\section*{The $G_0W_0$ and QSGW gaps of the half-filled Hubbard dimer}

\subsection*{1. Premises}

Two equivalent sites $i=1,2$ carry one orbital each. The orbitals are orthonormal and hold two electrons at zero temperature. We set $\hbar=1$, so that frequencies are energies, and take the Hamiltonian
\begin{equation}\label{eq:H}
H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)
+\frac U2\sum_{i\sigma\sigma'}c^\dagger_{i\sigma}c^\dagger_{i\sigma'}c_{i\sigma'}c_{i\sigma}-\frac U2N ,
\end{equation}
with hopping $t>0$, on-site repulsion $U>0$ and electron number $N$. The terms with $\sigma=\sigma'$ vanish because $c_{i\sigma}^2=0$, so the interaction equals $U\sum_i n_{i\uparrow}n_{i\downarrow}$.

Let $E(N)$ be the lowest energy with $N$ electrons. The gap is the lowest addition energy, $E(3)-E(2)$, minus the highest removal energy, $E(2)-E(1)$:
\begin{equation}\label{eq:gapdef}
\Delta=E(3)+E(1)-2E(2).
\end{equation}
The last term of Eq.~\eqref{eq:H} cancels in this combination and serves to fix the zero of the one-particle energies.

Three further premises define the $GW$ calculations.
\begin{enumerate}
\item The interaction enters the diagrams in the spin-independent form of Eq.~\eqref{eq:H}: the matrix $v_{ij}=U\delta_{ij}$ acts between equal spins as well as between opposite spins.
\item The screened interaction $W$ is that of the random-phase approximation (RPA), and the self-energy is $iGW$ without vertex correction.
\item The Green's function that builds $W$ and the self-energy belongs to a static one-particle Hamiltonian. This Hamiltonian is spin independent and symmetric under exchange of the sites, and its even orbital is the lower one and is doubly occupied.
\end{enumerate}
The $GW$ results below hold for all $t>0$ and $U>0$ under these premises. A value quoted at $t=0$ means the limit $t\to0^+$ at fixed $U$.

\subsection*{2. The gap by diagonalisation}

\paragraph{Predict.} Let $t\to0$, with one electron on each site. What does it cost to remove an electron from one such dimer and add it to another?

\medskip
The added electron has to share a site, so the cost should be $U$. To confirm this, we diagonalise $H$ for each electron number. One electron has the energies $-U/2\mp t$. Three electrons amount to one hole in the filled dimer. Each of their configurations has one doubly occupied site and the diagonal energy $U-3U/2$, and the hole hops with an amplitude of modulus $t$. Hence
\begin{equation}
E(1)=E(3)=-\frac U2-t .
\end{equation}

Two electrons have six states. The three triplets have one electron on each site, the Pauli principle blocks their hopping, and their energy is $-U$. The three singlets are the covalent state and two ionic states,
\begin{align}
|C\rangle&=\tfrac1{\sqrt2}\left(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}\right)|0\rangle ,\\
|I_\pm\rangle&=\tfrac1{\sqrt2}\left(c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}\right)|0\rangle .
\end{align}
The state $|I_-\rangle$ is odd under site exchange, does not mix with the two even singlets, and has energy zero. Hopping turns each of the two terms of $|C\rangle$ into $-t|I_+\rangle$. In the basis $|C\rangle,|I_+\rangle$ the Hamiltonian and its lower eigenvalue are therefore
\begin{equation}
\begin{pmatrix}-U&-2t\\-2t&0\end{pmatrix},\qquad
E(2)=-\frac U2-\frac12\sqrt{U^2+16t^2}.
\end{equation}
This eigenvalue lies below $-U$, so it is the ground-state energy. Equation~\eqref{eq:gapdef} gives
\begin{equation}\label{eq:full}
\Delta=\sqrt{U^2+16t^2}-2t ,
\end{equation}
which tends to $U$ as $t\to0$.

\subsection*{3. Hartree--Fock and a trial Green's function}

By the third premise the orbitals are the bonding and antibonding combinations $\phi_b=(1,1)/\sqrt2$ and $\phi_a=(1,-1)/\sqrt2$. Their projectors in the site basis are
\begin{equation}
B=\frac12\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad
A=\frac12\begin{pmatrix}1&-1\\-1&1\end{pmatrix},
\end{equation}
with $A+B=1$ and $AB=0$. The density matrix per spin is $\rho=B$.

\paragraph{Predict.} Do the Hartree and exchange potentials change the splitting $2t$ of the two orbitals?

\medskip
They do not, because both are multiples of the unit matrix. The Hartree potential is $2U\rho_{ii}\delta_{ij}=U\delta_{ij}$, and the exchange potential is $-v_{ij}\rho_{ij}=-(U/2)\delta_{ij}$. Their sum cancels the last term of Eq.~\eqref{eq:H} and leaves
\begin{equation}
H_{\rm HF}=-tB+tA .
\end{equation}
The Hartree--Fock levels are $-t$ and $+t$, and the gap is $2t$ for every $U$.

To treat the one-shot and the self-consistent schemes together, we give the orbitals the trial levels $\varepsilon_b=-D/2$ and $\varepsilon_a=D/2$, with a free trial gap $D>0$. The time-ordered Green's function for either spin is $G=G_bB+G_aA$, where
\begin{equation}
G_b(\omega)=\frac1{\omega+D/2-i\eta},\qquad
G_a(\omega)=\frac1{\omega-D/2+i\eta}.
\end{equation}
Here $\eta$ stands for any positive infinitesimal. The occupied level has its pole in the upper half plane and the empty level has its pole in the lower one.

\subsection*{4. The screened interaction}

The RPA polarisability, with a factor 2 for the spin of the loop, is
\begin{equation}\label{eq:Pdef}
P_{ij}(\omega)=-2i\int\frac{d\omega'}{2\pi}\,G_{ij}(\omega+\omega')\,G_{ji}(\omega') .
\end{equation}

\paragraph{Predict.} A potential on the two sites has a uniform part and a part of opposite sign on the two sites. Which of them can polarise the dimer, and to which projector must $P$ be proportional?

\medskip
A uniform potential shifts both levels equally and moves no charge, so $P$ should be proportional to $A$. In Eq.~\eqref{eq:Pdef} the products $G_bG_b$ and $G_aG_a$ have both poles on the same side of the real axis and integrate to zero. For the mixed products we close the contour in the upper half plane, around the pole of $G_b$:
\begin{align}
-i\int\frac{d\omega'}{2\pi}\,G_a(\omega+\omega')G_b(\omega')&=\frac1{\omega-D+i\eta},\\
-i\int\frac{d\omega'}{2\pi}\,G_b(\omega+\omega')G_a(\omega')&=-\frac1{\omega+D-i\eta}.
\end{align}
The site indices are multiplied element by element, without a sum. The explicit matrices give
\begin{equation}\label{eq:rule}
B_{ij}A_{ij}=\tfrac12A_{ij},\qquad A_{ij}A_{ij}=\tfrac12B_{ij}.
\end{equation}
The factor $1/2$ of the first rule cancels the spin factor. Adding the two poles, and leaving $\eta$ implicit, we find
\begin{equation}
P(\omega)=\frac{2D}{\omega^2-D^2}\,A .
\end{equation}

The RPA equation $W=v+vPW$ separates in the two projectors. The $B$ part stays equal to $U$, and the $A$ part is divided by $1-2UD/(\omega^2-D^2)$:
\begin{equation}
W(\omega)=UB+U\,\frac{\omega^2-D^2}{\omega^2-D^2-2UD}\,A .
\end{equation}
The screened interaction thus has one mode, at the frequency
\begin{equation}\label{eq:Omega}
\Omega=\sqrt{D^2+2UD}.
\end{equation}
Subtracting $v=U(A+B)$ leaves the correlation part $W^c=2U^2DA/(\omega^2-\Omega^2)$. In partial fractions, with the time ordering restored, it reads
\begin{equation}\label{eq:Wc}
W^c(\omega)=\frac{U^2D}{\Omega}\left[\frac1{\omega-\Omega+i\eta}-\frac1{\omega+\Omega-i\eta}\right]A .
\end{equation}

\subsection*{5. The self-energy}

The part $v$ of $W$ gives the exchange potential, which is already in $H_{\rm HF}$. The remainder is
\begin{equation}
\Sigma^c_{ij}(\omega)=i\int\frac{d\omega'}{2\pi}\,G_{ij}(\omega+\omega')\,W^c_{ij}(\omega') .
\end{equation}

\paragraph{Predict.} The mode is odd under site exchange. Which of $G_b$ and $G_a$ enters the self-energy of the antibonding orbital, and where does the resulting pole lie?

\medskip
An odd mode combines with the even orbital to give an odd state, so $G_b$ enters. The pole should lie at the energy for removing a bonding electron while exciting the mode, $-D/2-\Omega$.

Equation~\eqref{eq:rule} confirms the first statement: the term $G_bB$ produces the projector $A$ and the term $G_aA$ produces $B$, each with a factor $1/2$. For the frequency integrals, call the bracket of Eq.~\eqref{eq:Wc} $L(\omega)$. With $G_b$ we close the contour below, around $\omega'=\Omega-i\eta$, where $L$ has residue $+1$. With $G_a$ we close it above, around $\omega'=-\Omega+i\eta$, where $L$ has residue $-1$. The opposite orientations compensate the opposite residues:
\begin{align}
i\int\frac{d\omega'}{2\pi}\,G_b(\omega+\omega')L(\omega')&=G_b(\omega+\Omega),\\
i\int\frac{d\omega'}{2\pi}\,G_a(\omega+\omega')L(\omega')&=G_a(\omega-\Omega).
\end{align}
Hence $\Sigma^c=\Sigma_bB+\Sigma_aA$. For real $\omega$ away from the poles,
\begin{equation}\label{eq:Sigma}
\Sigma_a(\omega)=\frac{g^2}{\omega+D/2+\Omega},\qquad
\Sigma_b(\omega)=\frac{g^2}{\omega-D/2-\Omega},\qquad
g^2=\frac{U^2D}{2\Omega}.
\end{equation}
The self-energy has no element between $\phi_b$ and $\phi_a$, and it obeys $\Sigma_b(\omega)=-\Sigma_a(-\omega)$. The poles of the Dyson Green's function $[\omega-H_{\rm HF}-\Sigma^c(\omega)]^{-1}$ in the bonding channel are therefore the negatives of those in the antibonding channel.

\subsection*{6. One shot: $G_0W_0$ from Hartree--Fock}

In $G_0W_0$ the trial levels are the Hartree--Fock levels, so $D=2t$. Writing $h$ for the mode frequency at this trial gap, we have
\begin{equation}
h=\sqrt{4t^2+4tU},\qquad g^2=\frac{U^2t}{h}.
\end{equation}
We solve the Dyson equation with its full frequency dependence, without linearisation. In the antibonding channel it is $\omega-t=\Sigma_a(\omega)$, that is,
\begin{equation}
(\omega-t)(\omega+t+h)=g^2 .
\end{equation}

\paragraph{Predict.} This quadratic has two roots. Which one is the quasiparticle, defined as the pole of larger weight, and can it carry all of the weight?

\medskip
The roots are
\begin{equation}
\omega_\pm=\frac{-h\pm S}{2},\qquad S=\sqrt{(2t+h)^2+\frac{4U^2t}{h}} .
\end{equation}
The Green's function of this channel is $(\omega+t+h)/[(\omega-\omega_+)(\omega-\omega_-)]$. Its two residues sum to one, and the residue at $\omega_+$ is
\begin{equation}\label{eq:Z0}
Z_0=\frac{\omega_++t+h}{S}=\frac12+\frac{2t+h}{2S}.
\end{equation}
Since $S>2t+h>0$, this weight lies between $1/2$ and $1$. So $\omega_+>0$ is the quasiparticle, and $\omega_-<0$ is a satellite on the removal side. The bonding channel has its quasiparticle at $-\omega_+$ and its satellite at $-\omega_-$. Because $|\omega_-|>\omega_+$, both satellites lie outside the interval between the quasiparticles, and the gap is $2\omega_+$:
\begin{equation}\label{eq:G0W0}
\boxed{\Delta_0=\sqrt{(2t+h)^2+\frac{4U^2t}{h}}-h,\qquad h=\sqrt{4t^2+4tU}.}
\end{equation}

\paragraph{Predict.} Does $\Delta_0$ stay finite as $t\to0$? Compare the powers of $t$ in $h$ and in $g$.

\medskip
To leading order $h\simeq2\sqrt{tU}$ and $g^2\simeq\tfrac12U^{3/2}t^{1/2}$. Thus $h$ vanishes as $t^{1/2}$ and $g$ as $t^{1/4}$. The term $4g^2$ dominates under the root, and
\begin{equation}\label{eq:small}
\Delta_0\simeq2g\simeq\sqrt2\,U^{3/4}t^{1/4}\longrightarrow0 .
\end{equation}
The $G_0W_0$ gap closes, whereas $\Delta$ tends to $U$. The coupling $g$ is built from the Hartree--Fock gap and vanishes with it. In the same limit Eq.~\eqref{eq:Z0} gives $Z_0\to1/2$.

\subsection*{7. Self-consistency: evGW and QSGW}

Eigenvalue-self-consistent $GW$ (evGW) keeps the Hartree--Fock orbitals. It rebuilds both $G$ and $W$ from the quasiparticle levels, each taken with unit weight, until the trial levels themselves solve the Dyson equation:
\begin{equation}\label{eq:ev}
\varepsilon_a=t+\Sigma_a(\varepsilon_a),\qquad
\varepsilon_b=-t+\Sigma_b(\varepsilon_b).
\end{equation}
Quasiparticle self-consistent $GW$ (QSGW) replaces the self-energy by a static potential. In the basis of the current orbitals this potential is
\begin{equation}
V_{nm}=\tfrac12\left[\Sigma^c_{nm}(\varepsilon_n)+\Sigma^c_{nm}(\varepsilon_m)\right],
\end{equation}
where the Hermitian part of $\Sigma^c$ is meant. The orbitals and levels are required to be the eigenvectors and eigenvalues of $H_{\rm HF}+V$, with $H_{\rm HF}$ evaluated from the current density matrix.

\paragraph{Predict.} QSGW may rotate the orbitals and evGW may not. Do the two schemes give different gaps here?

\medskip
They give the same gap. By Eq.~\eqref{eq:Sigma} the element $V_{ab}$ is zero, so $\phi_b$ and $\phi_a$ remain eigenvectors, and $\rho$ and $H_{\rm HF}$ do not change. The eigenvalues of $H_{\rm HF}+V$ are then the right-hand sides of Eq.~\eqref{eq:ev}, and the two schemes have the same fixed-point equations.

At the trial levels the self-energies are
\begin{equation}
\Sigma_a(\varepsilon_a)=\frac{g^2}{D+\Omega}=-\Sigma_b(\varepsilon_b).
\end{equation}
A common shift of both trial levels would move the poles of $\Sigma^c$ by the same amount and leave these two values unchanged. Adding the two equations~\eqref{eq:ev} therefore gives $\varepsilon_a+\varepsilon_b=0$ at any fixed point, which justifies centring the trial levels on zero. Subtracting them gives
\begin{equation}\label{eq:sc}
\boxed{D=2t+\frac{U^2D}{\Omega\,(D+\Omega)},\qquad \Omega=\sqrt{D^2+2UD}.}
\end{equation}

\paragraph{Predict.} The last term has a factor $D$ in its numerator. Does that allow the solution to approach $D=0$ as $t\to0$?

\medskip
It does not, because the denominator also vanishes linearly in $D$. Equation~\eqref{eq:Omega} gives $(\Omega-D)(\Omega+D)=2UD$, so that $1/(D+\Omega)=(\Omega-D)/(2UD)$. With this, Eq.~\eqref{eq:sc} becomes
\begin{equation}\label{eq:mono}
D=2t+\frac U2\left(1-\sqrt{\frac{D}{D+2U}}\right).
\end{equation}
As $D$ runs from zero to infinity, the right-hand side falls monotonically from $2t+U/2$ to $2t$, while the left-hand side rises from zero without bound. There is therefore a unique positive solution, which we call $\Delta_{\rm QS}$, and
\begin{equation}\label{eq:bounds}
2t<\Delta_{\rm QS}<2t+\frac U2 .
\end{equation}
At $t=0$ the right-hand side still starts from $U/2$, so the solution stays positive.

At the fixed point $g^2/(D+\Omega)=(D-2t)/2$. The weight of the Dyson pole at $\varepsilon_a$ is then
\begin{equation}
Z_{\rm QS}=\frac1{1-\Sigma_a'(\varepsilon_a)}
=\left[1+\frac{D-2t}{2(D+\Omega)}\right]^{-1}.
\end{equation}
Since $\Omega>D$, the fraction in the bracket is smaller than $1/4$ and $Z_{\rm QS}>4/5$. The self-consistent level is thus the pole of larger weight, as the definition of the quasiparticle requires.

\subsection*{8. The self-consistent gap in closed form}

Introduce the dimensionless quantities
\begin{equation}
z=\frac DU+2,\qquad m=\frac52+\frac{2t}{U}.
\end{equation}
Equation~\eqref{eq:mono} reads $m-z=\tfrac12\sqrt{(z-2)/z}$. Squaring it and multiplying by $z$ gives the cubic equation
\begin{equation}\label{eq:cubic}
p(z)=z(z-m)^2-\frac{z-2}{4}=0 .
\end{equation}

\paragraph{Predict.} Squaring has added roots. Use the signs of $p(2)$ and $p(m)$ to decide which root is the gap.

\medskip
We have $p(2)=2(m-2)^2>0$ and $p(m)=-(m-2)/4<0$, and $p$ runs from $-\infty$ to $+\infty$. One root thus lies below $2$, one between $2$ and $m$, and one above $m$. The bounds~\eqref{eq:bounds} require $2<z<m$, which selects the middle root.

The shift $z=2m/3+y$ removes the quadratic term:
\begin{equation}
p=y^3-\frac{R^2}{3}\,y+\frac{2K}{27},\qquad
R=\sqrt{m^2+\frac34},\qquad K=m^3-\frac94m+\frac{27}{4}.
\end{equation}
The extrema of $p$ lie at $y=\pm R/3$ and have the values $2(K\mp R^3)/27$. Three distinct real roots require opposite signs of these values, so $|K|<R^3$. Now put $y=(2R/3)\sin\theta$ and use $\sin3\theta=3\sin\theta-4\sin^3\theta$:
\begin{equation}
p=\frac2{27}\left(K-R^3\sin3\theta\right).
\end{equation}
The roots are given by $\theta_0=\tfrac13\arcsin(K/R^3)$, with the principal branch of the arcsine, and by $\theta_0\pm2\pi/3$. Because $|\theta_0|<\pi/6$, the first has $|\sin\theta|<1/2$, while the other two have $\sin\theta>1/2$ and $\sin\theta<-1/2$. The middle root therefore belongs to $\theta_0$, and the common gap of evGW and QSGW is
\begin{equation}\label{eq:QS}
\boxed{\Delta_{\rm QS}=U\left[\frac{2m}{3}-2+\frac{2R}{3}\sin\left(\frac13\arcsin\frac{K}{R^3}\right)\right].}
\end{equation}
At $t=0$ we have $m=5/2$, $R=\sqrt7$ and $K=67/4$, so that
\begin{equation}\label{eq:atomic}
\frac{\Delta_{\rm QS}}{U}=-\frac13+\frac{2\sqrt7}{3}\sin\left(\frac13\arcsin\frac{67}{28\sqrt7}\right)\approx 0.3154 .
\end{equation}
Self-consistency keeps the gap open in this limit, at a little less than one third of the value $U$ found by diagonalisation.

\subsection*{9. Weak coupling}

\paragraph{Predict.} Both $GW$ gaps are too small as $t\to0$. Are they also too small for $U\ll t$? Expand each gap to second order in $U$.

\medskip
Equation~\eqref{eq:full} gives
\begin{equation}
\Delta=2t+\frac{U^2}{8t}+O(U^4).
\end{equation}
Expanding the root in Eq.~\eqref{eq:G0W0} gives $\Delta_0=2t+2g^2/(2t+h)+O(U^4)$, where $h=2t+O(U)$ and $g^2=U^2/2+O(U^3)$. In Eq.~\eqref{eq:sc} the last term already carries $U^2$, so we may put $D=\Omega=2t$ in it. The two expansions agree to this order:
\begin{equation}
\Delta_0=2t+\frac{U^2}{4t}+O(U^3),\qquad
\Delta_{\rm QS}=2t+\frac{U^2}{4t}+O(U^3).
\end{equation}
Both $GW$ gaps are too large at weak coupling, with twice the second-order coefficient of $\Delta$.

The factor 2 follows from the first premise. At second order $W^c=U^2P$, so the correction is proportional to the spin factor of Eq.~\eqref{eq:Pdef}. The loop with spin opposite to that of the propagating electron supplies $U^2/(8t)$, which is the whole second-order term of $\Delta$. The loop with the same spin supplies another $U^2/(8t)$, although it is built from the terms of Eq.~\eqref{eq:H} that vanish as operators. Self-consistency changes $D$ at order $U^2$ and hence cannot alter this coefficient.

\subsection*{10. Numerical illustration: a two-electron bond}

Consider a model of the bond between two equivalent dangling orbitals on a silicon surface, each contributing one electron. We describe it by Eq.~\eqref{eq:H} with an assumed repulsion $U=0.8$~eV and with the assumed hoppings $t=0.8$, $0.2$ and $0.002$~eV, which stand for a strong, an intermediate and a nearly broken bond. All the resulting numbers are those of the model.

For the intermediate bond, the mode built on Hartree--Fock lies at $h=0.894$~eV, and $S=1.499$~eV. Their difference is the gap $\Delta_0=0.605$~eV, and the quasiparticle weight is $Z_0=0.932$. For the self-consistent gap, $m=3.000$, $R=3.122$ and $K=27.000$, and Eq.~\eqref{eq:QS} gives $\Delta_{\rm QS}=0.592$~eV. The mode has moved up to $\Omega=1.139$~eV, and the weight is $Z_{\rm QS}=0.947$. The last term of Eq.~\eqref{eq:sc} is then $0.192$~eV, which together with $2t$ reproduces $\Delta_{\rm QS}$.

\paragraph{Predict.} For which of the three bonds do the $GW$ gaps exceed $\Delta$, and for which does self-consistency increase the gap?

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (eV) & $2t$ (eV) & $\Delta_0$ (eV) & $\Delta_{\rm QS}$ (eV) & $\Delta$ (eV)\\
\hline
0.8 & 1.600 & 1.715 & 1.712 & 1.698 \\
0.2 & 0.400 & 0.605 & 0.592 & 0.731 \\
0.002 & 0.004 & 0.186 & 0.256 & 0.796 \\
\hline
\end{tabular}
\end{center}

Both $GW$ gaps exceed $\Delta$ for the strong bond and fall below it for the other two. Self-consistency lowers the gap of the strong and intermediate bonds and raises that of the nearly broken bond. For the latter, $G_0W_0$ gives 23\,\% of $\Delta$ and QSGW gives 32\,\%. As the hopping is reduced to zero, $\Delta_0$ vanishes according to Eq.~\eqref{eq:small}, $\Delta_{\rm QS}$ tends to $0.252$~eV according to Eq.~\eqref{eq:atomic}, and $\Delta$ tends to $0.8$~eV.

The gap is plotted against the hopping $t$, on a logarithmic axis and at fixed $U=0.8$~eV, for diagonalisation, both $GW$ schemes and Hartree--Fock. The two $GW$ curves lie close to $\Delta$ for a strong bond and fall far below it as the bond weakens. At small $t$ they part: $\Delta_{\rm QS}$ levels off at $0.252$~eV, while $\Delta_0$ keeps falling towards zero, though much more slowly than the Hartree--Fock gap $2t$.

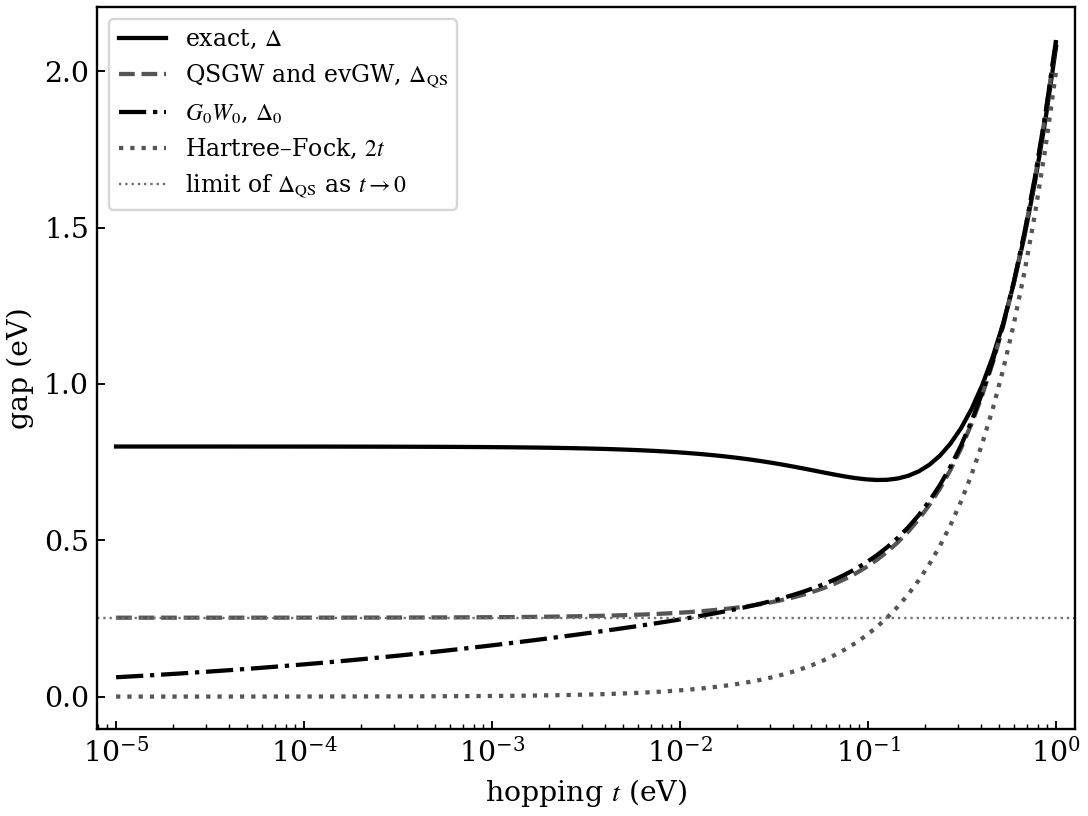

